# Convolution equation for the time-constant spectrum

## Premises and conventions

A heat source in a package is switched on at $t=0$ with constant heat power $P$, all temperatures being equal to the ambient temperature beforehand. Let $\theta(t)$ be the temperature rise of the source above ambient. The thermal impedance, or step response, is

$$Z(t)=\frac{\theta(t)}{P},\qquad [Z]=\mathrm{K/W}.$$

Heat capacities, thermal conductances and the ambient temperature are constant. Logarithms are natural, and times inside them are divided by a reference time $t_0=1\ \mathrm{s}$:

$$z=\ln\frac{t}{t_0},\qquad \zeta=\ln\frac{\tau}{t_0},\qquad z-\zeta=\ln\frac{t}{\tau}.$$

The reference time cancels in the difference $z-\zeta$. For brevity, $Z(z)$ denotes the step response as a function of $z$.

## From a thermal network to a sum of exponentials

Divide the package into $n$ nodes with heat capacities $C_i>0$, joined to each other and to ambient by positive conductances. Every node has a conducting path to ambient, and node 1 is the source. With $\boldsymbol\theta$ the vector of temperature rises, $\mathbf C=\mathrm{diag}(C_1,\dots,C_n)$ and $\mathbf e_1$ the first unit vector, the heat balance is

$$\mathbf C\,\dot{\boldsymbol\theta}=-\mathbf K\boldsymbol\theta+P\,\mathbf e_1,\qquad \boldsymbol\theta(0)=0.$$

The matrix $\mathbf K$ is symmetric, because the same conductance carries heat in both directions between two nodes. The form $\boldsymbol\theta^{T}\mathbf K\boldsymbol\theta$ is the sum of each conductance times the square of the temperature difference across it. It vanishes only if all these differences vanish, which sets every node to ambient. Hence $\mathbf K$ is positive definite.

Put $\mathbf y=\mathbf C^{1/2}\boldsymbol\theta$ and $\mathbf A=\mathbf C^{-1/2}\mathbf K\mathbf C^{-1/2}$. Then

$$\dot{\mathbf y}=-\mathbf A\mathbf y+P\,C_1^{-1/2}\mathbf e_1 .$$

Since $\mathbf A$ is symmetric and positive definite, it has orthonormal eigenvectors $\mathbf u_k$ with eigenvalues $\lambda_k=1/\tau_k>0$. Let $u_{k1}$ be the first component of $\mathbf u_k$. The projection $y_k=\mathbf u_k^{T}\mathbf y$ obeys

$$\dot y_k=-\frac{y_k}{\tau_k}+\frac{P\,u_{k1}}{\sqrt{C_1}},\qquad y_k(0)=0,$$

with the solution

$$y_k=\frac{P\,u_{k1}\tau_k}{\sqrt{C_1}}\left(1-e^{-t/\tau_k}\right).$$

The source temperature is $\theta=C_1^{-1/2}\sum_k u_{k1}y_k$, so that

$$Z(t)=\sum_{k=1}^{n}R_k\left(1-e^{-t/\tau_k}\right),\qquad R_k=\frac{\tau_k u_{k1}^2}{C_1}\ge 0. \tag{1}$$

Two sum rules follow. Completeness of the eigenvectors gives $\sum_k u_{k1}^2=1$, and $\mathbf A^{-1}=\mathbf C^{1/2}\mathbf K^{-1}\mathbf C^{1/2}$ gives $\sum_k\tau_k u_{k1}^2=C_1(\mathbf K^{-1})_{11}$. Therefore

$$\sum_k\frac{R_k}{\tau_k}=\frac1{C_1},\qquad \sum_k R_k=(\mathbf K^{-1})_{11}. \tag{2}$$

## The spectrum

Equation (1) is a case of the superposition

$$Z(z)=\int_{-\infty}^{\infty}R(\zeta)\,g(z-\zeta)\,d\zeta,\qquad g(x)=1-\exp(-e^{x}), \tag{3}$$

because $t/\tau=e^{z-\zeta}$. The quantity $R(\zeta)\,d\zeta$ is the thermal resistance belonging to time constants with logarithms between $\zeta$ and $\zeta+d\zeta$. For the network,

$$R(\zeta)=\sum_kR_k\,\delta(\zeta-\zeta_k),\qquad \zeta_k=\ln\frac{\tau_k}{t_0}.$$

For a continuous spectrum, equation (3) is taken as a premise. In both cases $R$ is non-negative and has the finite area

$$R_{\mathrm{tot}}=\int_{-\infty}^{\infty}R(\zeta)\,d\zeta .$$

## Differentiation with respect to logarithmic time

The chain rule gives

$$g'(x)=e^{x}\exp(-e^{x})=\exp(x-e^{x})\equiv w(x).$$

A second differentiation gives $w'(x)=w(x)(1-e^{x})$. Thus $w$ rises for $x<0$ and falls for $x>0$, and its maximum is $w(0)=1/e$.

This bound permits differentiation under the integral. For any $h\ne0$, the mean value theorem gives a point $\xi$ between $x$ and $x+h$ with

$$0<\frac{g(x+h)-g(x)}{h}=w(\xi)\le\frac1e .$$

The difference quotient of the integrand in (3) is therefore bounded by $R(\zeta)/e$, which has a finite integral. By dominated convergence, the limit $h\to0$ may be taken inside:

$$\boxed{\;\frac{dZ}{dz}=\int_{-\infty}^{\infty}R(\zeta)\,w(z-\zeta)\,d\zeta,\qquad w(x)=\exp(x-e^{x})\;} \tag{4}$$

The logarithmic slope of the step response is the convolution of the time-constant spectrum with the fixed function $w$.

## Area and position

With $s=e^{x}$ and $ds=e^{x}dx$,

$$\int_{-\infty}^{\infty}w(x)\,dx=\int_0^\infty e^{-s}\,ds=1 .$$

All factors in (4) are non-negative, so Tonelli's theorem allows the order of integration to be exchanged, and

$$\int_{-\infty}^{\infty}\frac{dZ}{dz}\,dz=R_{\mathrm{tot}} .$$

The area under the logarithmic slope is the steady-state thermal resistance.

The same substitution gives the mean of $w$:

$$\int_{-\infty}^{\infty}x\,w(x)\,dx=\int_0^\infty \ln s\;e^{-s}\,ds=\Gamma'(1)=-\gamma,$$

where $\gamma$ is Euler's constant. If $\int|\zeta|R(\zeta)\,d\zeta$ is finite and $R_{\mathrm{tot}}>0$, the centroid of $dZ/dz$ lies at the centroid of $R$ minus $\gamma$. For a single time constant, the maximum of the slope nevertheless lies at $t=\tau$, since $w$ peaks at zero. The centroid and the maximum differ because $w$ is asymmetric.

## The slope determines the spectrum

Define the Fourier transform by $\tilde f(\omega)=\int f(x)e^{-i\omega x}dx$. The substitution $s=e^x$ yields

$$\tilde w(\omega)=\int_0^\infty s^{-i\omega}e^{-s}\,ds=\Gamma(1-i\omega).$$

For real $\omega$, the reflection formula of the gamma function gives

$$|\Gamma(1-i\omega)|^2=\Gamma(1-i\omega)\Gamma(1+i\omega)=\frac{\pi\omega}{\sinh\pi\omega}>0,$$

with the value 1 at $\omega=0$. Writing $D=dZ/dz$, the convolution theorem turns (4) into $\tilde D=\tilde R\,\tilde w$. Division is permitted at every real $\omega$:

$$\tilde R(\omega)=\frac{\tilde D(\omega)}{\Gamma(1-i\omega)} . \tag{5}$$

Because a finite measure is determined by its Fourier transform, two different spectra cannot have the same slope at all $z$.

Equation (5) also shows how an error propagates. A ripple $\varepsilon e^{i\omega z}$ in the slope produces a ripple in the spectrum with amplitude

$$|\varepsilon|\sqrt{\frac{\sinh\pi\omega}{\pi\omega}} .$$

This factor grows without bound as $|\omega|\to\infty$, so the inversion amplifies rapid ripples in logarithmic time.

## Illustration: an LED module on an aluminium sink

Consider a two-node model. Node 1 is the LED module, with an assumed heat capacity $C_1=$ 5 J/K. Node 2 is an aluminium sink of mass $m=$ 0.2 kg. The assumed thermal resistances are $r_1=$ 2 K/W from module to sink and $r_2=$ 3 K/W from sink to air. The module releases $P=$ 10 W as heat, and the ambient temperature is $T=$ 300 K.

The model equates the sink's heat capacity with the Debye heat capacity of a harmonic lattice at temperature $T$ and holds it constant. For $N=m/m_{\mathrm{Al}}$ atoms of mass $m_{\mathrm{Al}}=$ 26.98 amu, Debye's law reads

$$C_2=9Nk_B\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4}{4\sinh^2(x/2)}\,dx .$$

With $\Theta=$ 428 K (compiled value, Wikipedia; temperature not stated), this gives $C_2=$ 167 J/K.

The conductance matrix and the elements of $\mathbf A$ are

$$\mathbf K=\begin{pmatrix}1/r_1&-1/r_1\\-1/r_1&1/r_1+1/r_2\end{pmatrix},$$

$$a_{11}=\frac1{r_1C_1},\qquad a_{22}=\frac{1/r_1+1/r_2}{C_2},\qquad a_{12}=-\frac{1}{r_1\sqrt{C_1C_2}} .$$

The eigenvalues are

$$\lambda_{f,s}=\frac{a_{11}+a_{22}}2\pm\sqrt{\left(\frac{a_{11}-a_{22}}2\right)^2+a_{12}^2},$$

where the plus sign belongs to the fast mode $f$ and the minus sign to the slow mode $s$. Here $(\mathbf K^{-1})_{11}=r_1+r_2$, so the sum rules (2) become $R_f+R_s=r_1+r_2$ and $\lambda_fR_f+\lambda_sR_s=1/C_1$. Their solution is

$$R_f=\frac{1/C_1-\lambda_s(r_1+r_2)}{\lambda_f-\lambda_s},\qquad R_s=r_1+r_2-R_f .$$

| Mode | Time constant (s) | Resistance (K/W) |
|---|---:|---:|
| Fast | 9.70 | 1.88 |
| Slow | 517 | 3.12 |

For this spectrum of two lines, equation (4) becomes

$$\frac{dZ}{dz}=R_f\frac{t}{\tau_f}e^{-t/\tau_f}+R_s\frac{t}{\tau_s}e^{-t/\tau_s}.$$

At $t=$ 30 s, the fast line contributes 0.264 K/W and the slow line 0.171 K/W. The slope is their sum, 0.435 K/W. Since $d\theta/dt=(P/t)\,dZ/dz$, the module is then warming at 0.145 K/s.

The same equation shows the overlap of the two lines. A single line has the slope $R_k/e$ at $t=\tau_k$, so $e\,dZ/dz$ at that time would equal its resistance. In the two-line model, this product at $t=\tau_f$ is 2.04 K/W, which exceeds $R_f$ by 8.3 %, the excess being the contribution of the slow line. At $t=\tau_s$ the product is 3.12 K/W, equal to $R_s$ to the printed figures, because the factor $e^{-\tau_s/\tau_f}$ suppresses the fast line.

The splitting of the slope $dZ/dz$ into a fast and a slow line is plotted against time on a logarithmic axis, for $C_1=$ 5 J/K, $C_2=$ 167 J/K, $r_1=$ 2 K/W and $r_2=$ 3 K/W. The sum has two maxima, close to the marked time constants $\tau_f$ and $\tau_s$. At $\tau_f$ it lies visibly above the fast line, whereas at $\tau_s$ it coincides with the slow line.

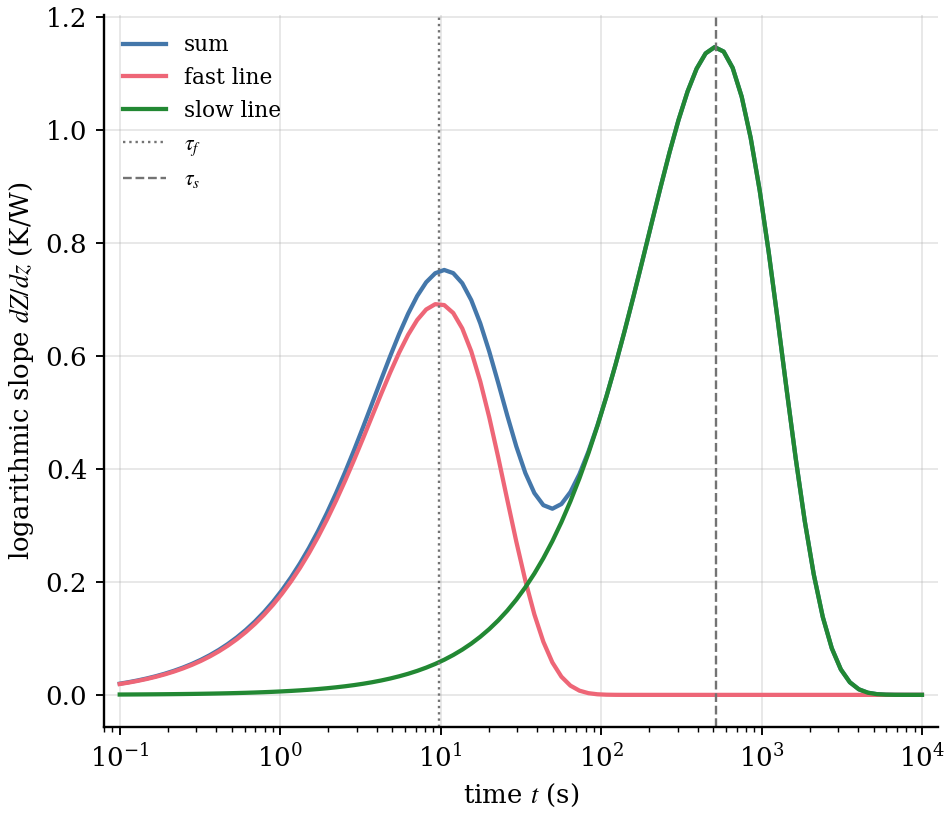

